\section*{Premises and conventions}

A reaction is written as $0=\sum_i\nu_i A_i$, with $\nu_i>0$ for products and $\nu_i<0$ for reactants. Gases are ideal. Each solid is a pure phase of activity 1, and its molar volume is set to zero. The standard pressure $p^\circ$ and the standard concentration $c^\circ$ do not depend on temperature. The symbol $\Delta$ means the sum of molar quantities weighted with $\nu_i$, while $\Delta\nu$ is the sum of $\nu_i$ over the gases alone. Over the temperature range considered, no substance changes phase, and
\begin{equation}
\Delta C_p^\circ=a+bT+\frac{c}{T^2}.
\label{eq:cp}
\end{equation}
Logarithms of temperature are taken of $T/\theta$ with $\theta=1$ K.

Cover the text below each line marked \textbf{Predict} until you have an answer.

\section*{Problem 1: the isobar}

Start from the equilibrium condition $\sum_i\nu_i\mu_i=0$ and find how $\ln K$ changes with temperature.

\subsection*{Solution}

Write $\mu_i=\mu_i^\circ(T)+RT\ln a_i$, where $a_i=p_i/p^\circ$ for a gas and $a_i=1$ for a solid. The equilibrium condition becomes
\begin{equation}
\Delta G^\circ=-RT\ln K,\qquad K=\prod_{\mathrm{gases}}\left(\frac{p_i}{p^\circ}\right)^{\nu_i}.
\label{eq:K}
\end{equation}
Therefore $\ln K=-\Delta G^\circ/(RT)$, and the derivative of $\Delta G^\circ/T$ is needed.

\textbf{Predict:} both $\Delta G^\circ$ and $1/T$ vary with temperature. Will the result contain $\Delta S^\circ$, $\Delta H^\circ$ or both?

At fixed $p^\circ$, $d\Delta G^\circ/dT=-\Delta S^\circ$. The quotient rule gives
\begin{equation}
\frac{d}{dT}\frac{\Delta G^\circ}{T}
=-\frac{\Delta S^\circ}{T}-\frac{\Delta G^\circ}{T^2}
=-\frac{T\Delta S^\circ+\Delta G^\circ}{T^2}
=-\frac{\Delta H^\circ}{T^2}.
\end{equation}
The entropy has combined with the Gibbs energy to leave the enthalpy alone. Division by $-R$ gives the van 't Hoff isobar,
\begin{equation}
\frac{d\ln K}{dT}=\frac{\Delta H^\circ}{RT^2}.
\label{eq:isobar}
\end{equation}
An endothermic reaction, $\Delta H^\circ>0$, has a $K$ that rises with temperature.

\section*{Problem 2: the enthalpy at another temperature}

The isobar needs $\Delta H^\circ$ at every temperature along the path. Find it from the heat capacities in (\ref{eq:cp}).

\subsection*{Solution}

At constant pressure each molar enthalpy obeys $dH_i^\circ/dT=C_{p,i}^\circ$. The weighted sum is Kirchhoff's law, $d\Delta H^\circ/dT=\Delta C_p^\circ$.

\textbf{Predict:} which sign will the $c$ term carry after integration?

Since $\int T^{-2}\,dT=-1/T$, the sign is negative:
\begin{equation}
\Delta H^\circ(T)=\Delta H_I+aT+\frac{b}{2}T^2-\frac{c}{T}.
\label{eq:H}
\end{equation}
Here $\Delta H_I$ is an integration constant. One known value at a temperature $T_0$ fixes it:
\begin{equation}
\Delta H_I=\Delta H^\circ(T_0)-aT_0-\frac{b}{2}T_0^2+\frac{c}{T_0}.
\label{eq:HI}
\end{equation}
For $c\neq0$ the last term of (\ref{eq:H}) diverges as $T\to0$, so $\Delta H_I$ is not the limit of this formula at zero temperature.

\section*{Problem 3: the integrated isobar}

Insert (\ref{eq:H}) into (\ref{eq:isobar}) and integrate.

\subsection*{Solution}

Division by $RT^2$ gives four terms:
\begin{equation}
\frac{d\ln K}{dT}=\frac{\Delta H_I}{RT^2}+\frac{a}{RT}+\frac{b}{2R}-\frac{c}{RT^3}.
\end{equation}

\textbf{Predict:} one of these terms integrates to a logarithm. Which one, and what happens to the sign of the last term?

The $a$ term gives the logarithm. For the last term, $-\int T^{-3}\,dT=+1/(2T^2)$, so its sign turns positive. With a second integration constant $I$,
\begin{equation}
\ln K=-\frac{\Delta H_I}{RT}+\frac{a}{R}\ln\frac{T}{\theta}+\frac{bT}{2R}+\frac{c}{2RT^2}+I.
\label{eq:lnK}
\end{equation}
Two constants appear because two integrations were made. One enthalpy and one equilibrium constant, both at $T_0$, determine them.

\section*{Problem 4: the isochore}

Describe the gases by concentrations $c_i=p_i/(RT)$ and define
\begin{equation}
K_c=\prod_{\mathrm{gases}}\left(\frac{c_i}{c^\circ}\right)^{\nu_i}.
\end{equation}
Find $d\ln K_c/dT$ and the integrated form of $\ln K_c$.

\subsection*{Solution}

For each gas,
\begin{equation}
\frac{p_i}{p^\circ}=\frac{c_i}{c^\circ}\,\frac{c^\circ RT}{p^\circ},
\qquad\mathrm{so}\qquad
\ln K_c=\ln K-\Delta\nu\,\ln\frac{c^\circ RT}{p^\circ}.
\label{eq:Kc}
\end{equation}

\textbf{Predict:} the conversion factor contains $T$. Which energy will replace $\Delta H^\circ$?

Differentiation of (\ref{eq:Kc}) subtracts $\Delta\nu/T$ from the isobar:
\begin{equation}
\frac{d\ln K_c}{dT}=\frac{\Delta H^\circ}{RT^2}-\frac{\Delta\nu}{T}
=\frac{\Delta H^\circ-\Delta\nu RT}{RT^2}.
\end{equation}
To identify the numerator, use $H=U+pV$. One mole of ideal gas has $pV=RT$, and the solids contribute nothing because their molar volumes are set to zero. Hence $\Delta H^\circ=\Delta U^\circ+\Delta\nu RT$, and
\begin{equation}
\frac{d\ln K_c}{dT}=\frac{\Delta U^\circ}{RT^2},\qquad
\Delta U^\circ=\Delta H^\circ-\Delta\nu RT.
\label{eq:isochore}
\end{equation}
The internal energy of an ideal gas depends on temperature alone, so the same $\Delta U^\circ$ belongs to the standard states at $p^\circ$ and at $c^\circ$.

Inserting (\ref{eq:lnK}) into (\ref{eq:Kc}) changes two coefficients:
\begin{equation}
\ln K_c=-\frac{\Delta H_I}{RT}+\frac{a-\Delta\nu R}{R}\ln\frac{T}{\theta}
+\frac{bT}{2R}+\frac{c}{2RT^2}+I_c,
\end{equation}
where $I_c=I-\Delta\nu\ln(c^\circ R\theta/p^\circ)$. The coefficient $a$ has become $a-\Delta\nu R$, which is the constant term of $\Delta C_V^\circ=\Delta C_p^\circ-\Delta\nu R$.

\section*{Problem 5: starting from one temperature}

Suppose $\Delta H^\circ(T_0)$ and $\Delta S^\circ(T_0)$ are known. Remove both integration constants from (\ref{eq:lnK}) and display the correction to a calculation with constant enthalpy.

\subsection*{Solution}

The starting value follows from (\ref{eq:K}):
\begin{equation}
\ln K(T_0)=-\frac{\Delta H^\circ(T_0)-T_0\Delta S^\circ(T_0)}{RT_0}.
\label{eq:start}
\end{equation}
Setting $T=T_0$ in (\ref{eq:lnK}) then gives
\begin{equation}
I=\ln K(T_0)+\frac{\Delta H_I}{RT_0}-\frac{a}{R}\ln\frac{T_0}{\theta}
-\frac{bT_0}{2R}-\frac{c}{2RT_0^2}.
\label{eq:I}
\end{equation}

\textbf{Predict:} subtract the value at $T_0$ from (\ref{eq:lnK}) and insert (\ref{eq:HI}). Near $T_0$, will the heat capacity corrections start linearly or quadratically in $T-T_0$?

Collecting the terms in $a$, $b$ and $c$ gives
\begin{eqnarray}
\ln\frac{K(T)}{K(T_0)}&=&\frac{\Delta H^\circ(T_0)}{R}\left(\frac1{T_0}-\frac1T\right)
+\frac{a}{R}\left(\ln\frac{T}{T_0}+\frac{T_0}{T}-1\right)\nonumber\\
&&+\frac{b\,(T-T_0)^2}{2RT}+\frac{c\,(T-T_0)^2}{2RT^2T_0^2}.
\label{eq:definite}
\end{eqnarray}
The $b$ and $c$ terms are visibly quadratic. The bracket behind $a$ vanishes at $T_0$, and its derivative $(T-T_0)/T^2$ vanishes there too, so it also starts quadratically. The slope at $T_0$ is set by $\Delta H^\circ(T_0)$, and the heat capacity first enters through the curvature.

\section*{Problem 6: calcination from $298$ to $1200$ K}

A model dielectric film of CaO carries a layer of CaCO$_3$. Heating drives the calcination
\begin{equation}
\mathrm{CaCO_3(s)\rightleftharpoons CaO(s)+CO_2(g)},\qquad\Delta\nu=1.
\end{equation}
Both solids are treated as bulk phases, without surface or strain energy. The model uses these assumed parameters, with $T_0=298$ K:

\begin{center}
\begin{tabular}{lll}
Quantity & Assumed value & Unit\\ \hline
$\Delta H^\circ(T_0)$ & $180$ & kJ mol$^{-1}$\\
$\Delta S^\circ(T_0)$ & $160$ & J mol$^{-1}$ K$^{-1}$\\
$a$ & $-10$ & J mol$^{-1}$ K$^{-1}$\\
$b$ & $-0.008$ & J mol$^{-1}$ K$^{-2}$\\
$c$ & $1000$ & kJ K mol$^{-1}$
\end{tabular}
\end{center}

The standard pressure is $p^\circ=100$ kPa. Find the equilibrium pressure of CO$_2$ at $1200$ K and the temperature at which it equals $p^\circ$. Compare both with a calculation at constant enthalpy.

\subsection*{Solution}

The two solids have activity 1, so $K=p_{\mathrm{eq}}/p^\circ$. Equations (\ref{eq:HI}) and (\ref{eq:I}) give $\Delta H_I=186.7$ kJ mol$^{-1}$ and $I=28.26$.

\textbf{Predict:} will the heat capacities raise or lower the pressure found with constant enthalpy?

At $T_0$, $\Delta C_p^\circ=-1.12$ J mol$^{-1}$ K$^{-1}$, which is negative. Its derivative $b-2c/T^3$ is negative as well, because $b<0$ and $c>0$. Hence $\Delta C_p^\circ$ stays negative on heating, and $\Delta H^\circ$ falls below its starting value. By the isobar, $\ln K$ then climbs more slowly than with constant enthalpy. The heat capacities lower the pressure at every temperature above $T_0$ in the range.

Equations (\ref{eq:H}) and (\ref{eq:lnK}) give the middle columns below. The last column keeps just the first term on the right of (\ref{eq:definite}).

\begin{center}
\begin{tabular}{rrrr}
$T$ / K & $\Delta H^\circ$ / kJ mol$^{-1}$ & $\ln K$ & $\ln K$, constant $\Delta H^\circ$\\ \hline
$298$ & $180.0$ & $-53.40$ & $-53.40$\\
$600$ & $177.6$ & $-16.98$ & $-16.84$\\
$900$ & $173.3$ & $-5.23$ & $-4.81$\\
$1200$ & $168.1$ & $0.49$ & $1.20$
\end{tabular}
\end{center}

At $1200$ K the equilibrium pressure is $p^\circ e^{\ln K}=163$ kPa. Constant enthalpy would give $333$ kPa.

\textbf{Predict:} on which side of the constant-enthalpy temperature does the full curve reach $K=1$?

The lower curve needs more heating. The root of (\ref{eq:lnK}) for $\ln K=0$ is $T_p=1166$ K. With constant enthalpy the condition reduces to $T=\Delta H^\circ(T_0)/\Delta S^\circ(T_0)=1125$ K. The heat capacities therefore shift this temperature upward by $41$ K in the model.

For a fixed CO$_2$ pressure $p$ above the film, the reaction Gibbs energy is $RT\ln(p/p_{\mathrm{eq}})$. It is negative when $p<p_{\mathrm{eq}}(T)$, and the carbonate then tends to decompose.

\section*{Problem 7: the same film in a sealed chamber}

The film is now sealed in an evacuated chamber with a fixed gas volume. The amount of carbonate per gas volume is $n/V=2$ mol m$^{-3}$. The chamber is heated slowly enough to keep equilibrium while carbonate remains. At what temperature $T_s$ is the last carbonate consumed? Take $c^\circ=1000$ mol m$^{-3}$.

\subsection*{Solution}

\textbf{Predict:} the volume is fixed and each mole of carbonate releases one mole of gas. Which quantity should be followed, pressure or concentration?

The amount of gas is proportional to its concentration, so $K_c=c_{\mathrm{eq}}/c^\circ$ is the direct choice. The isochore gives
\begin{equation}
\frac{d\ln c_{\mathrm{eq}}}{dT}=\frac{\Delta U^\circ}{RT^2},\qquad
\Delta U^\circ=\Delta H^\circ-RT.
\end{equation}
In the model $\Delta H^\circ$ falls with temperature while $RT$ rises. The smallest $\Delta U^\circ$ in the range therefore occurs at $1200$ K, where it is $158.1$ kJ mol$^{-1}$. This value is positive, so $c_{\mathrm{eq}}$ increases throughout the range.

While carbonate remains, the decomposed fraction is
\begin{equation}
\xi=\frac{c_{\mathrm{eq}}(T)}{n/V}=\frac{p^\circ K(T)}{RT\,(n/V)}.
\end{equation}
At $900$ K it is $3.59$ percent.

\textbf{Predict:} what condition marks the end of the carbonate?

The fraction reaches 1, which means
\begin{equation}
K_c(T_s)=\frac{n}{Vc^\circ}.
\end{equation}
The root is $T_s=1061$ K, and the chamber pressure there is $(n/V)RT_s=17.6$ kPa. Because $c_{\mathrm{eq}}$ rises steadily, this root is the only one in the range.

\textbf{Predict:} what does the pressure do on further heating to $1200$ K?

No carbonate is left to supply gas, so the concentration stays at $n/V$ and the pressure follows $p=(n/V)RT$. It remains below $p_{\mathrm{eq}}(T)$, since $n/V<c_{\mathrm{eq}}(T)$ for $T>T_s$. The carbonate therefore does not form again until the chamber cools to $T_s$.

How does the chamber pressure change course when the carbonate runs out? The figure shows it on a logarithmic scale together with $p_{\mathrm{eq}}(T)$, for $n/V=2$ mol m$^{-3}$. The two curves coincide up to $T_s$; beyond it the chamber pressure rises only slightly, while $p_{\mathrm{eq}}$ continues its steep climb.

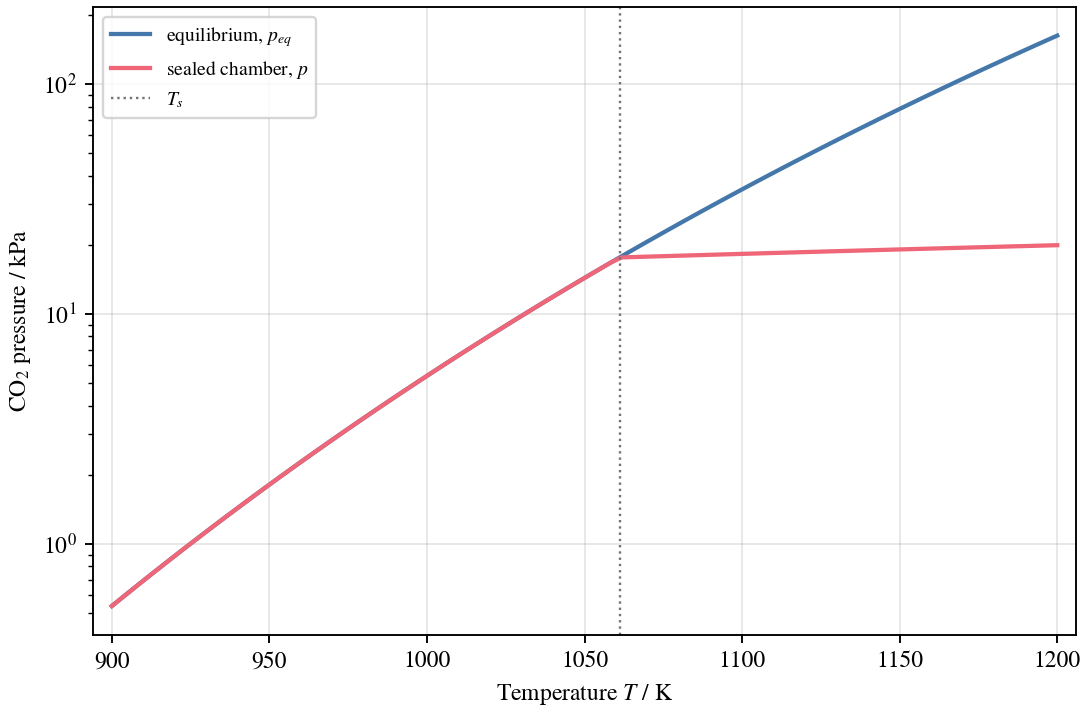

